# Conductance of a sheet stack fed from the top

## Premises and sign conventions

I consider $N$ parallel channel sheets, numbered $n=1$ at the top to $n=N$ at the bottom. Their source ends meet a vertical epitaxial column, and their drain ends meet a second one. Both metal contacts land on the top of the columns, so current for a lower sheet has to travel down one column and back up the other. I want the conductance $G_N$ of the whole stack, measured between the two top nodes.

My premises are these.

1. The current is steady, and the response is linear. Each sheet has the same conductance $g>0$ between its source node and its drain node, independent of the node potentials.
2. Each column is a chain of lumped resistances. Between neighbouring sheets the source column has resistance $r_s$ and the drain column has $r_d$. I write
$$r=r_s+r_d>0 .$$
An ideal drain column is the special case $r_d=0$.
3. Current enters and leaves the columns through the sheets and the top contacts alone.
4. The applied voltage $V$ is the difference between the two top nodes. Any contact resistance $R_c$ outside these nodes is in series with the stack, so the terminal resistance is $R_c+1/G_N$.

I call the source potentials $V_n$ and the drain potentials $U_n$, and I count sheet current as positive from source to drain. The voltage across sheet $n$ is $D_n=V_n-U_n$, its current is $i_n=gD_n$, and the top condition is $D_1=V$.

## Two columns reduce to one ladder

Let $J_n$ be the current that flows down the source column from node $n-1$ to node $n$. Below that point the sheets are the only way out, so charge conservation gives
$$J_n=\sum_{m=n}^{N} i_m ,\qquad 2\le n\le N. \tag{1}$$
The same current returns upward through the drain column, from node $n$ to node $n-1$. Ohm's law in the two columns reads
$$V_{n-1}-V_n=r_sJ_n,\qquad U_n-U_{n-1}=r_dJ_n .$$
I add these two equations. The left sides combine to $(V_{n-1}-U_{n-1})-(V_n-U_n)$, hence
$$D_{n-1}-D_n=rJ_n . \tag{2}$$
The two column resistances enter through their sum. The problem is therefore a single ladder with series resistance $r$ per step and shunt conductance $g$ per sheet, whatever the split between source and drain.

## The difference equation and its bottom condition

Equation (1) gives $J_n-J_{n+1}=i_n=gD_n$. For an interior sheet, $2\le n\le N-1$, I subtract (2) for step $n+1$ from (2) for step $n$:
$$(D_{n-1}-D_n)-(D_n-D_{n+1})=r(J_n-J_{n+1})=gr\,D_n .$$
Rearranged, this is
$$D_{n-1}+D_{n+1}=(2+gr)D_n . \tag{3}$$

At the bottom sheet $J_N=gD_N$, and (2) gives $D_{N-1}-D_N=gr\,D_N$. I can bring this into the form (3) by adding a fictitious node with
$$D_{N+1}=D_N . \tag{4}$$
Equation (4) says that no current flows below the last sheet. With it, (3) holds for all $2\le n\le N$.

## Solving for the sheet voltages

A trial solution $D_n\propto e^{\pm qn}$ satisfies (3) if
$$2\cosh q=2+gr . \tag{5}$$
Since $gr>0$, there is one positive root $q$. The identity $\cosh q-1=2\sinh^2(q/2)$ turns (5) into
$$gr=4\sinh^2\frac q2,\qquad q=2\,\operatorname{arsinh}\frac{\sqrt{gr}}{2}. \tag{6}$$

I count distance from the bottom and write the general solution as
$$D_n=A\cosh\!\big[(N-n+\tfrac12)q\big]+B\sinh\!\big[(N-n+\tfrac12)q\big].$$
This is general for the following reason. Two neighbouring values fix every other value through (3), so the solution space has dimension two. At $n=N$ and $n=N+1$ the hyperbolic cosine takes the values $(\cosh\frac q2,\cosh\frac q2)$ and the hyperbolic sine takes $(\sinh\frac q2,-\sinh\frac q2)$. The determinant of these pairs is $-2\sinh\frac q2\cosh\frac q2=-\sinh q\neq0$, so the two functions are independent.

The bottom condition (4) requires $B\sinh\frac q2=-B\sinh\frac q2$, so $B=0$. The top condition $D_1=V$ gives $A=V/\cosh[(N-\frac12)q]$. The sheet voltages are
$$\frac{D_n}{V}=\frac{\cosh[(N-n+\frac12)q]}{\cosh[(N-\frac12)q]} . \tag{7}$$
Because the sheets are identical, (7) is also the ratio $i_n/i_1$. The argument of the numerator falls with $n$ and stays positive, so each sheet carries less current than the one above it.

## Summing the currents

The total current is $I=g\sum_n D_n$. With $m=N-n$ the sum becomes
$$I=\frac{gV}{\cosh[(N-\frac12)q]}\sum_{m=0}^{N-1}\cosh\!\big[(m+\tfrac12)q\big].$$
I multiply each term by $2\sinh\frac q2$ and use
$$2\sinh\tfrac q2\cosh\!\big[(m+\tfrac12)q\big]=\sinh[(m+1)q]-\sinh(mq).$$
The sum telescopes to $\sinh(Nq)$, since the lower end contributes $\sinh 0=0$. Dividing by $V$, I obtain

$$\boxed{\,G_N=g\,\frac{\sinh(Nq)}{2\sinh\frac q2\;\cosh[(N-\frac12)q]},\qquad 2\cosh q=2+gr\,} \tag{8}$$

For $N=1$ the numerator is $\sinh q=2\sinh\frac q2\cosh\frac q2$, and (8) returns $G_1=g$.

## A second route: adding a sheet on top

I can check (8) without using the node voltages. Take a stack of $N$ sheets, put one step of resistance $r$ in series with it, and place a new sheet in parallel at the top. The resulting stack of $N+1$ sheets has
$$G_{N+1}=g+\frac{1}{r+1/G_N}=g+\frac{G_N}{1+rG_N}. \tag{9}$$

To see that (8) satisfies this recursion, I abbreviate $s=\sinh\frac q2$, $S_N=\sinh(Nq)$ and $C_N=\cosh[(N-\frac12)q]$, so that $G_N=gS_N/(2sC_N)$. With $gr=4s^2$,
$$1+rG_N=\frac{C_N+2sS_N}{C_N}=\frac{C_{N+1}}{C_N},$$
where the last step uses $2\sinh\frac q2\sinh(Nq)=C_{N+1}-C_N$. Therefore
$$g+\frac{G_N}{1+rG_N}=g\,\frac{2sC_{N+1}+S_N}{2sC_{N+1}}=g\,\frac{S_{N+1}}{2sC_{N+1}}=G_{N+1},$$
because $2sC_{N+1}=S_{N+1}-S_N$. Together with $G_1=g$, this proves (8) by induction.

The recursion also gives a form without hyperbolic functions. For three sheets, with $y=gr$, I start from $G_1=g$ and find
$$G_2=g\,\frac{2+y}{1+y},\qquad G_3=g\,\frac{3+4y+y^2}{1+3y+y^2}. \tag{10}$$

## Two limits

**Small column resistance at fixed $N$.** To zeroth order in $gr$ all sheets see $V$, so $J_m=(N-m+1)gV$. Equation (2) then gives, to first order,
$$D_n=V-r\sum_{m=2}^{n}J_m .$$
In the total current $g\sum_nD_n$, the drop $rJ_m$ counts once for every sheet from $m$ to $N$, that is $N-m+1$ times. With $k=N-m+1$,
$$G_N=Ng-g^2r\sum_{k=1}^{N-1}k^2+O(g^3r^2)
=Ng\left[1-gr\,\frac{(N-1)(2N-1)}{6}\right]+O(g^3r^2). \tag{11}$$
For $r\to0$ the sheets add fully, $G_N\to Ng$. The leading fractional loss contains the product $(N-1)(2N-1)$, so it grows faster than the number of sheets.

**Many sheets at fixed $gr$.** I write the hyperbolic functions in (8) as exponentials and take out the growing factors:
$$G_N=G_\infty\,\frac{1-e^{-2Nq}}{1+e^{-(2N-1)q}},\qquad
G_\infty=\frac{g}{1-e^{-q}} . \tag{12}$$
The ceiling $G_\infty$ follows from (9) as well. Setting $G_{N+1}=G_N=G_\infty$ gives $rG_\infty^2-grG_\infty-g=0$, whose positive root is
$$G_\infty=\frac g2\left(1+\sqrt{1+\frac{4}{gr}}\right). \tag{13}$$
A stack fed from the top thus has a finite conductance however many sheets it contains.

Each finite stack starts near $G_N/g=N$ at small $gr$ and bends down onto the common ceiling as $gr$ grows, the taller stacks at smaller $gr$. The curves show $G_N/g$ from (8) against $gr$ for fixed $N=2$, 3, 5 and 8, together with the ceiling $G_\infty/g$ from (13).

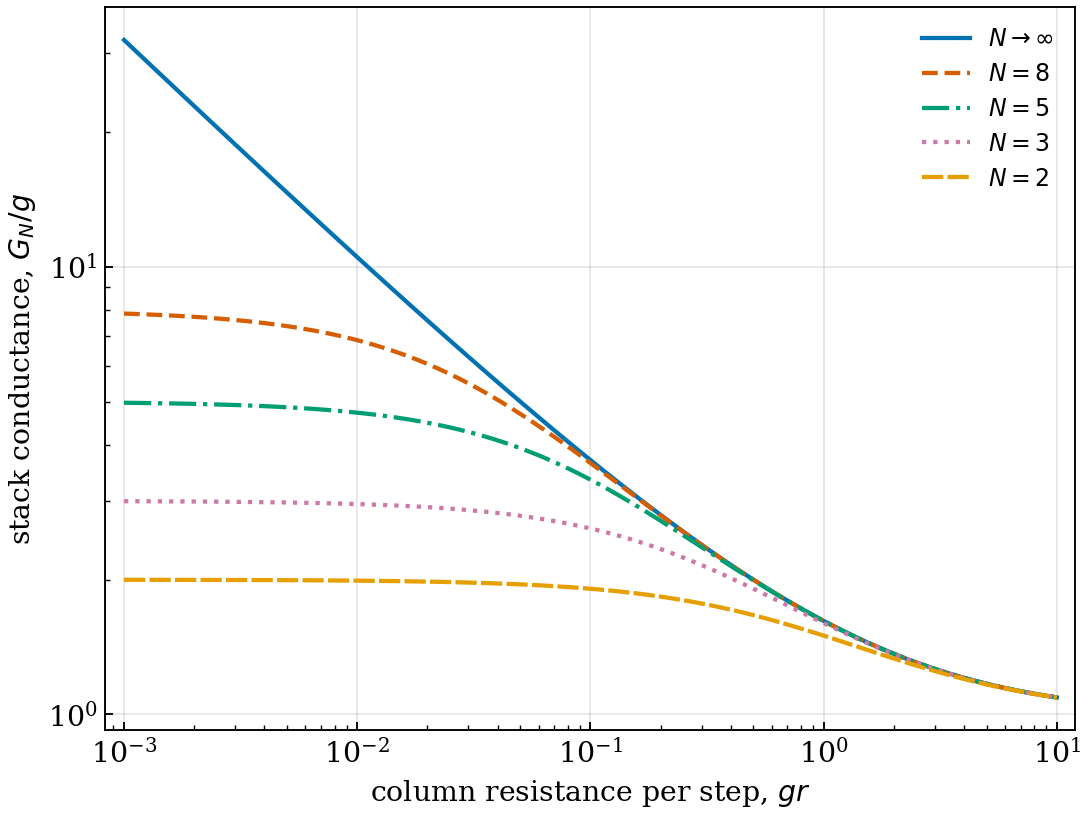

## What the next sheet is worth

The design question is how much conductance I gain by going from $N$ to $N+1$ sheets. From (8),
$$G_{N+1}-G_N=\frac{g}{2s}\,\frac{S_{N+1}C_N-S_NC_{N+1}}{C_NC_{N+1}} .$$
I expand both products with $\sinh a\cosh b=\frac12[\sinh(a+b)+\sinh(a-b)]$. The terms with $a+b=(2N+\frac12)q$ cancel. What remains is
$$S_{N+1}C_N-S_NC_{N+1}=\tfrac12\big[\sinh\tfrac{3q}{2}+\sinh\tfrac q2\big]=\sinh q\,\cosh\tfrac q2 .$$
With $\sinh q=2s\cosh\frac q2$ this becomes
$$G_{N+1}-G_N=g\,\frac{\cosh^2\frac q2}{C_N\,C_{N+1}}
=g\,\frac{1+\cosh q}{\cosh(2Nq)+\cosh q}. \tag{14}$$

The first form has a direct reading. By (7), $\cosh\frac q2/C_N$ is the fraction of $V$ that reaches the bottom sheet of an $N$-sheet stack, and $\cosh\frac q2/C_{N+1}$ is the same fraction for $N+1$ sheets. The gain is $g$ times the product of the two fractions. A poorly fed bottom position is thus penalised twice.

The second form shows that the gain is positive for every $N$ and decreases with $N$. An added sheet never lowers the conductance in this model, and there is no sharp cut-off. For large $Nq$ the gain tends to $2g(1+\cosh q)e^{-2Nq}$, so each further sheet multiplies it by $e^{-2q}$.

To put a scale on the decline, I let $q\to0$ with $x=Nq$ held fixed. Then (14) becomes
$$\frac{G_{N+1}-G_N}{g}\to\frac{2}{\cosh 2x+1}=\frac{1}{\cosh^2x}. \tag{15}$$
At $Nq=1$ the next sheet still adds 0.420 of its own conductance, and at $Nq=2$ it adds 0.0707. So $Nq\approx1$ marks the region where the return has fallen to roughly one half, and the exponential decline follows beyond it.

For finite $q$ I define the half-return point by setting (14) equal to $g/2$. This gives $\cosh(2Nq)=2+\cosh q$, or
$$N_{1/2}=\frac{\operatorname{arcosh}(2+\cosh q)}{2q}. \tag{16}$$
Going from $N$ to $N+1$ sheets adds less than $g/2$ exactly when $N>N_{1/2}$. In the limit of small $q$, the product $N_{1/2}\,q$ tends to $\frac12\operatorname{arcosh}3=$ 0.881.

## Numerical illustration: three silicon sheets

I take a model stack of three silicon sheets with $gr=$ 0.05. To attach a scale to the currents, I assume a sheet conductance $g=$ 0.1 mA/V and an applied voltage $V=$ 50 mV. These two values are assumed parameters, and the resulting currents belong to the model. The combined column resistance per step is then $r=$ 500 Ω.

Equation (6) gives $q=$ 0.2231, so $3q=$ 0.669. The sheet voltages from (7) and the currents $i_n=gD_n$ are:

| Sheet | $D_n/V$ | $i_n$ (µA) |
|---|---:|---:|
| 1 (top) | 1.000 | 5.000 |
| 2 | 0.9111 | 4.555 |
| 3 (bottom) | 0.8677 | 4.338 |

As a check on the first step of the ladder, the voltage lost between sheets 1 and 2 is $V-D_2=$ 4.45 mV. The product $r(i_2+i_3)$ gives 4.45 mV, in agreement with (2).

The conductance of the stack follows from (8):
$$\frac{G_3}{g}=\frac{\sinh 3q}{2\sinh\frac q2\cosh\frac{5q}{2}} .$$
Its value is 2.779, and the rational form (10) gives the same number. The stack conductance is $G_3=$ 0.278 mA/V, and the total current is 13.9 µA. Compared with three perfectly fed sheets, the column costs 7.38 % of the conductance.

The ceiling for this value of $gr$ is $G_\infty=$ 5 $g$. From (14), a fourth sheet would add 0.661 $g$ and a fifth would add 0.495 $g$. The half-return point (16) lies at $N_{1/2}=$ 3.97, between three and four. By this criterion the fourth sheet still returns more than half of its own conductance, while the fifth returns less than half.